# Which way does the spin point?

A Cu²⁺ ion has one hole in its 3d shell, in the $x^2-y^2$ orbital, with its spin fixed somewhere on the dotted half circle in panel (a). An x-ray polarized along $y$ moves the hole into the 2p core. A second photon leaves as the hole returns, either to $x^2-y^2$ or to $xz$.

While the hole is in the core, spin–orbit coupling can turn its spin about an axis $\mathbf c$. The spin-flip intensity, in units of $I_0$, is $|\mathbf c|^2$ times the squared sine of the angle between spin and $\mathbf c$. The axis depends on the detector angle $\beta$ and on where the hole ends:

- in $x^2-y^2$: $\mathbf c=\tfrac12(0,\,0,\,\sin\beta)$
- in $xz$: $\mathbf c=\tfrac12(\sin\beta,\,0,\,\cos\beta)$

Panel (b) shows both intensities, calculated for a single ion at the L₃ edge, without spin–orbit coupling in the 3d shell.

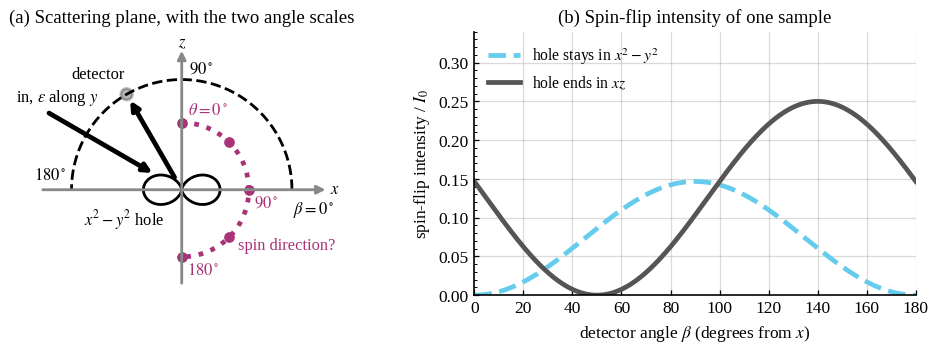

**What is the spin's angle $\theta$, measured from $z$ towards $x$?**

- **A.** 40°
- **B.** 50°
- **C.** 130°
- **D.** 140°

## Answer: B

Find where the solid curve touches zero. For a hole ending in $xz$, the length of $\mathbf c$ is always ½, so the flip can vanish only when $\mathbf c$ lies along the spin. The components of $\mathbf c$ show that it stands at angle $\beta$ from $z$, towards $x$. That is exactly how $\theta$ is measured, so the detector angle at the zero is the spin angle.

The curves also contain a check. Compare the solid curve at its left end with the dashed curve at its top. The heights agree because $\mathbf c$ is the same vector in both cases: length ½, along $z$. Each height equals $\tfrac14\sin^2\theta$.

**Why not A?** This is the detector's direction at the solid curve's zero, converted to the $\theta$ scale. But the spin does not point at the detector there. As the detector swings from $x$ towards $z$, $\mathbf c$ swings from $z$ towards $x$, so the two directions are mirror images about the diagonal between the axes. A spin at 40° would also give a dashed peak of only $\tfrac14\sin^2 40^\circ\approx0.10$, well below the one drawn.

**Why not C?** The dashed curve alone would allow it, since $\sin 130^\circ=\sin 50^\circ$. With the hole back in $x^2-y^2$, $\mathbf c$ keeps to the $z$ axis, and spins tilted equally far above and below the $x$ axis flip equally often. The solid curve separates them: for C, its zero would lie at $\beta=130^\circ$, where the drawn curve is close to its maximum.

**Why not D?** This is the position of the solid curve's maximum. There $\mathbf c$ is perpendicular to the spin, so the reading is off by a quarter turn.